# Reading an intercept from adjacent-channel regrowth

**Student:** A many-carrier cable signal fills a channel of width $B$ = 96 MHz centred on $f_c$ = 600 MHz and drives a GaAs amplifier. I am to find the gain $G$, the per-tone third-order input intercept $P_I$, and whether the amplifier compresses or expands. The readings are made for the exercise and rounded to one decimal. They give the mean input power $P$, the output power $M$ in the main channel, and the output power $A$ in one adjacent channel of the same width, which adjoins the main one without a gap. A level in dBm is $10\log_{10}$ of the power in milliwatts.

| Row | $P$ (dBm) | $M$ (dBm) | $A$ (dBm) |
|---|---|---|---|
| 1 | -12.0 | 6.3 | -60.4 |
| 2 | -4.0 | 14.3 | -41.6 |
| 3 | 4.0 | 22.0 | -17.7 |

With the drive off, either channel reads $N$ = -62.0 dBm. Each of these ten readings has an independent standard error $\sigma$ = 0.05 dB, rounding included. The input scale and the output scale also have one unknown calibration offset each, independent, with standard error $\sigma_c$ = 0.2 dB.

I applied $A/M=\tfrac13(P/P_I)^2$ to each row and got intercepts of 18.96, 21.56 and 21.46 dBm. One amplifier cannot have three intercepts, so I distrust the formula.

**Lecturer:** Then we derive it and find what it leaves out. Our amplifier is a model: no material constant of GaAs enters, and the parameters we infer belong to the model. It has no memory, it has the same resistance $R_0$ at input and output, and its output voltage is

$$v_{\rm out}=a_1v+a_2v^2+a_3v^3,\qquad a_1>0 .$$

Write the input as $v=\sqrt{2R_0}\,\mathrm{Re}\,[z(t)e^{2\pi if_ct}]$, so that $|z|^2$ is the power averaged over a carrier cycle. The second-order products lie below $B$ and within $B$ of $2f_c$, and the third harmonic lies within $3B/2$ of $3f_c$. The main channel and its two neighbours span $f_c\pm3B/2$, so all those products miss them when $f_c>5B/2$, as it is here.

Since $\cos^3\theta=\tfrac34\cos\theta+\tfrac14\cos3\theta$, the output envelope near $f_c$ is

$$w=\sqrt G\,z\left(1-s\frac{|z|^2}{P_I}\right),\qquad G=a_1^2,\qquad P_I=\frac{2a_1}{3|a_3|R_0}.$$

Here $s=+1$ means compression ($a_3<0$) and $s=-1$ means expansion.

**Student:** You have named that constant $P_I$, but the intercept is defined with two tones.

**Lecturer:** Put in two tones of power $P_t$ each, $z=\sqrt{P_t}\,(e^{i\Omega t}+e^{-i\Omega t})$. The coefficient of $e^{3i\Omega t}$ in $|z|^2z$ is $P_t^{3/2}$, so each intermodulation line carries $GP_t^3/P_I^2$. This equals the extrapolated linear output $GP_t$ at $P_t=P_I$, which is the definition of the per-tone intercept.

## The forward problem

**Student:** My signal has many carriers, and I don't know their phases. How can its regrowth be fixed by a two-tone number?

**Lecturer:** Through a premise about its statistics. By the central limit theorem, a sum of many independent carriers of equal power and uniformly random phase tends to a circular Gaussian process. We take that limit, with $z$ stationary and its spectrum flat, equal to $P/B$ for $|f|<B/2$ and zero outside.

Let $z_1=z(t+\tau)$, $z_2=z(t)$ and $R(\tau)=\langle z_1z_2^*\rangle$, so that $R(0)=P$. By Isserlis' theorem, a moment of circular Gaussian variables is the sum over all ways of pairing each unconjugated factor with a conjugated one. Thus

$$\langle |z_1|^2z_1\,z_2^*\rangle=2PR,\qquad \langle |z_1|^2z_1\,|z_2|^2z_2^*\rangle=4P^2R+2|R|^2R .$$

Of the six pairings in the second moment, four link the two times once and two link them three times.

**Student:** At $\tau=0$ that makes $6P^3$. So the distortion power is $6GP^3/P_I^2$?

**Lecturer:** No, because part of the cubic term is a copy of the signal. Split it as

$$|z|^2z=2Pz+d .$$

The first moment shows that $d$ is uncorrelated with $z$ at every delay. The second then gives $\langle d_1d_2^*\rangle=2|R|^2R$, so $d$ has mean square $2P^3$. With $x=P/P_I$,

$$w=\sqrt G\left[(1-2sx)\,z-\frac{s}{P_I}\,d\right].$$

The copy changes the gain and stays in the main channel. The spectra of the two terms add, because the terms are uncorrelated.

**Student:** That still doesn't say how much of $d$ lands next door.

**Lecturer:** A product of correlation functions transforms into a convolution of spectra. Our spectrum is an even rectangle, so $d$ has the spectrum $(2P^3/B)\,h(f/B)$, where $h$ is the convolution of three unit rectangles. Two of them give the triangle $1-|\nu|$ on $|\nu|\le1$. Integrating this triangle over a sliding window of unit width gives

$$h(\nu)=\begin{cases}\tfrac34-\nu^2, & |\nu|\le\tfrac12,\\ \tfrac12\left(\tfrac32-|\nu|\right)^2, & \tfrac12\le|\nu|\le\tfrac32,\end{cases}$$

and zero beyond. The area is $2/3$ in the main channel and $1/6$ in each neighbour. The regrowth in one adjacent channel is therefore

$$u=\frac{G}{P_I^2}\cdot2P^3\cdot\frac16=\frac13GPx^2,$$

and the main channel holds distortion $4u$.

We also take the noise to add at the output, uncorrelated with the signal, independent of the drive, and with power $N$ in each channel. The model for your readings is then

$$A=u+N,\qquad M=L+4u+N,\qquad L=GP(1-2sx)^2, \tag{1}$$

where $L$ is the power of the undistorted copy. With the floor removed, the adjacent-to-main ratio is

$$\rho=\frac{A-N}{M-N}=\frac{x^2/3}{(1-2sx)^2+\tfrac43x^2}\;\approx\;\frac13\left(\frac{P}{P_I}\right)^2\quad(x\ll1). \tag{2}$$

Your formula is the leading term for a weak drive, and it needs $N\ll u$ as well.

**Student:** Two tones sharing the same total power have $P_t=P/2$. With both tones in the main channel and one intermodulation line in each neighbour, their adjacent-to-main ratio is $(GP_t^3/P_I^2)/(2GP_t)=x^2/8$ to leading order. Couldn't I use that and let the data tell me whether it is wrong?

**Lecturer:** To that order, replacing $1/3$ by $1/8$ lowers every inferred intercept by the same $5\log_{10}(8/3)$ = 2.13 dB. The rows would agree with one another just as well, so their agreement at this order does not test the coefficient. It has to come from the statistics of the signal.

## Inverting the readings

**Student:** Equation (1) is nonlinear in $x$. Do I need a numerical fit?

**Lecturer:** Each row can be solved in closed form. The readings give

$$u=A-N,\qquad L=M-4A+3N .$$

The gain cancels in $L/(3u)=(1-2sx)^2/x^2$. We require $x<1/2$, which selects the positive root, and find

$$P_I=P\left(2s+\sqrt{\frac{L}{3u}}\right),\qquad G=\frac{L}{P(1-2sx)^2}. \tag{3}$$

**Student:** But that has two solutions. Row 3 gives 21.62 dBm for $s=+1$ and 21.30 dBm for $s=-1$, and both reproduce that row.

**Lecturer:** The sign shows in how the gain changes between rows. Define

$$D=10\log_{10}\frac{(M_3-N)/P_3}{(M_1-N)/P_1},$$

where the subscripts now label rows. The data give $D$ = -0.30 dB. Since $N\ll M$, four independent readings enter with unit weight, and the standard error is $2\sigma$ = 0.10 dB.

By (1), $(M-N)/P=G[(1-2sx)^2+\tfrac43x^2]$. Your compressive solution therefore predicts $D$ = -0.30 dB, and your expansive one predicts 0.31 dB. The first lies within one standard error of the data, while the second misses by 6.1 standard errors. We take $s=+1$.

With that sign, (3) gives intercepts of 21.52, 21.61 and 21.62 dBm for the three rows. Your first estimate was low because the floor in row 1 is 2.2 times the regrowth, and you counted it as regrowth. Your third was low because it lacked the term $2sP$.

## How the errors carry through

**Student:** They still differ. How do I know that the remainder is reading error?

**Lecturer:** Propagate the errors to first order. Let $\delta_X$ be the error of a power $X$ in decibels, $\delta_X=(10/\ln10)\,\mathrm dX/X$. The common factor cancels from any linear relation between relative errors, so logarithmic derivatives apply directly to decibels. From the definitions of $u$ and $L$,

$$\delta_u=\frac{A\delta_A-N\delta_N}{u},\qquad \delta_L=\frac{M\delta_M-4A\delta_A+3N\delta_N}{L}.$$

The square-root term in (3) makes up the fraction $1-2sx$ of $P_I$. The error of the intercept is therefore

$$\delta_I=\delta_P+\tfrac12(1-2sx)(\delta_L-\delta_u)=\delta_P+c_M\delta_M+c_A\delta_A+c_N\delta_N, \tag{4}$$

with

$$c_M=\frac{1-2sx}{2}\,\frac ML,\qquad c_A=-\frac{1-2sx}{2}\left(\frac Au+\frac{4A}{L}\right),\qquad c_N=\frac{1-2sx}{2}\left(\frac Nu+\frac{3N}{L}\right).$$

Independent errors add in quadrature, so $\sigma_I=\sigma\sqrt{1+c_M^2+c_A^2+c_N^2}$.

| Row | $x$ | $c_M$ | $c_A$ | $c_N$ | $P_I$ (dBm) | $\sigma_I$ (dB) |
|---|---|---|---|---|---|---|
| 1 | 4.4 × 10⁻⁴ | 0.500 | -1.621 | 1.12 | 21.52 | 0.113 |
| 2 | 0.0027 | 0.497 | -0.502 | 0.0046 | 21.61 | 0.061 |
| 3 | 0.017 | 0.483 | -0.483 | 1.8 × 10⁻⁵ | 21.62 | 0.061 |

**Student:** The weakest drive has the largest error. Shouldn't a weak-signal formula work best there?

**Lecturer:** A small $x$ makes the leading term of (2) accurate, but it also makes $u$ a small difference of two readings. Put $r=N/u$. For $x\ll1$ and $A,N\ll L$, the coefficients become $c_M=1/2$, $c_A=-(1+r)/2$ and $c_N=r/2$, so

$$\sigma_I\approx\sigma\sqrt{\frac{3+r+r^2}{2}} .$$

Well above the floor this levels off at $\sigma\sqrt{3/2}$. Well below it, the error grows in proportion to $r$, and hence as $P^{-3}$, for as long as $u$ exceeds its own error enough for the linearisation to hold.

**Student:** Then I could avoid the floor altogether and get $P_I$ from the gain compression.

**Lecturer:** To first order in $x$,

$$D=-\frac{40}{\ln10}\,\frac{s\,(P_3-P_1)}{P_I},$$

so the relative error of that intercept equals the relative error of $D$, here 33 percent. The regrowth in row 3 gives the intercept to 1.4 percent. The compression serves to decide the sign, and the regrowth fixes the magnitude.

**Student:** Can I average the three rows? They all use the same reading of $N$, so they aren't independent.

**Lecturer:** You can, if you keep that shared error together. Average the decibel values with weights $\omega_j$ proportional to $1/\sigma_{I,j}^2$ and summing to one. Equation (4) gives the variance of the mean as

$$\bar\sigma^2=\sigma^2\left[\sum_j\omega_j^2\left(1+c_{M,j}^2+c_{A,j}^2\right)+\Big(\sum_j\omega_jc_{N,j}\Big)^2\right].$$

The mean is $P_I$ = 21.60 dBm with $\bar\sigma$ = 0.04 dB. Each row lies within its own $\sigma_I$ of that mean, so the reading errors suffice to explain the differences.

For the gain, differentiate the second formula of (3):

$$\delta_G=\delta_L-\delta_P+\frac{4sx}{1-2sx}\,(\delta_P-\delta_I).$$

In row 1, where $x$ is smallest, this is close to $\delta_M-\delta_P$. That row gives $G$ = 18.31 dB with a standard error of 0.07 dB. Put back into (1), these values of $G$ and $P_I$ reproduce the six readings of $M$ and $A$ with a root-mean-square residual of 0.03 dB, which is below $\sigma$.

Compare your three leading-order estimates with those of the full inversion (3), plotted against the drive. The curves show what your formula returns for the model (1) with $P_I$ = 21.60 dBm and $G$ = 18.31 dB, once with the floor $N$ = -62.0 dBm left in and once with it removed. The floor pulls your estimate down at weak drive and the missing term $2sP$ pulls it down at strong drive, so a single intercept accounts for all three of your values.

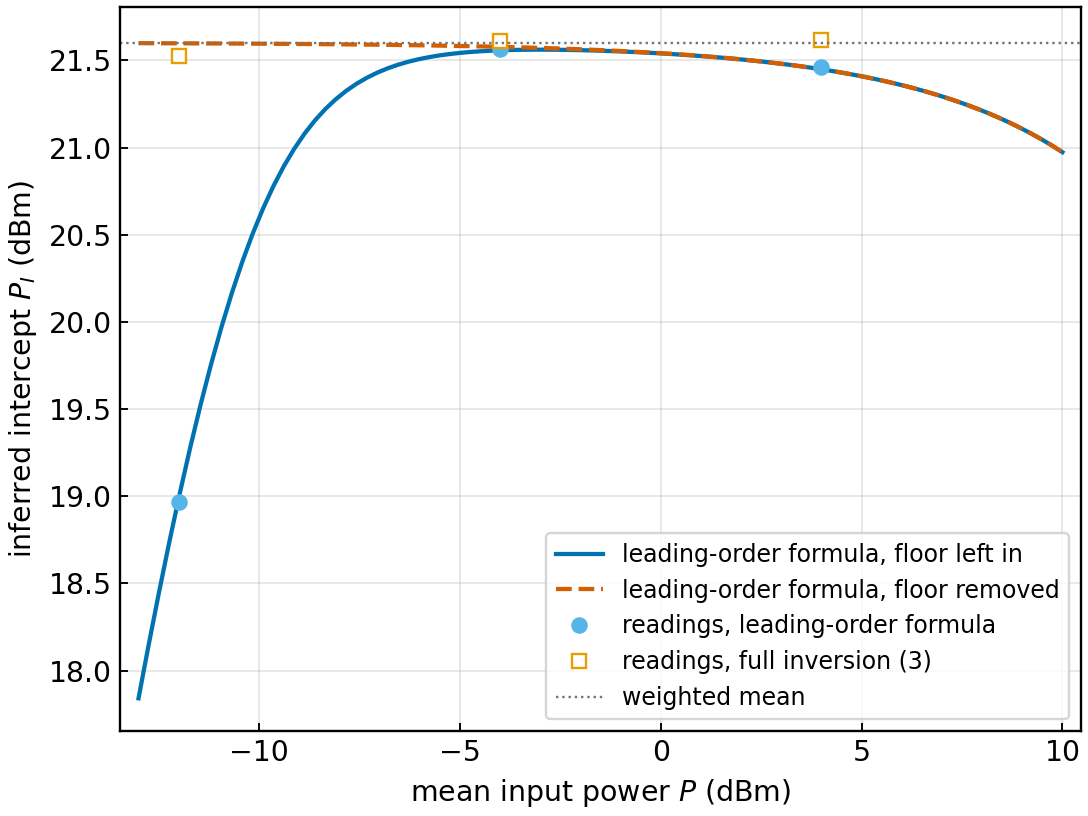

## What averaging cannot remove

**Student:** You have left out the calibration offsets, and they are larger than the errors you just quoted.

**Lecturer:** An output offset shifts $M$, $A$ and $N$ by the same number of decibels. Its effect on the intercept is proportional to

$$c_M+c_A+c_N=\frac{1-2sx}{2}\left(\frac{M-4A+3N}{L}-\frac{A-N}{u}\right)=0 .$$

An input offset enters (4) with unit weight in every row, so averaging leaves it unchanged. The total standard error of the intercept is thus $\sqrt{\bar\sigma^2+\sigma_c^2}$. Neither offset changes the inferred $x$, so they enter the gain with weights $+1$ and $-1$ and add $2\sigma_c^2$ to its variance.

The model amplifier is compressive, with

- $P_I$ = 21.60 dBm and a total standard error of 0.20 dB,
- $G$ = 18.31 dB and a total standard error of 0.29 dB.

**Student:** Suppose I must keep $\rho$ below −50 dB. Does the larger error of the gain then limit how well I know the allowed drive?

**Lecturer:** The gain does not enter. By (1), $L/u=(1-4\rho)/\rho$, and (3) with $s=+1$ gives

$$P_{\max}=\frac{P_I}{2+\sqrt{(1-4\rho)/(3\rho)}} .$$

For your limit this is -1.06 dBm. At fixed $\rho$ it is proportional to $P_I$, so it carries the intercept's standard error of 0.20 dB, most of which comes from the calibration of the input scale.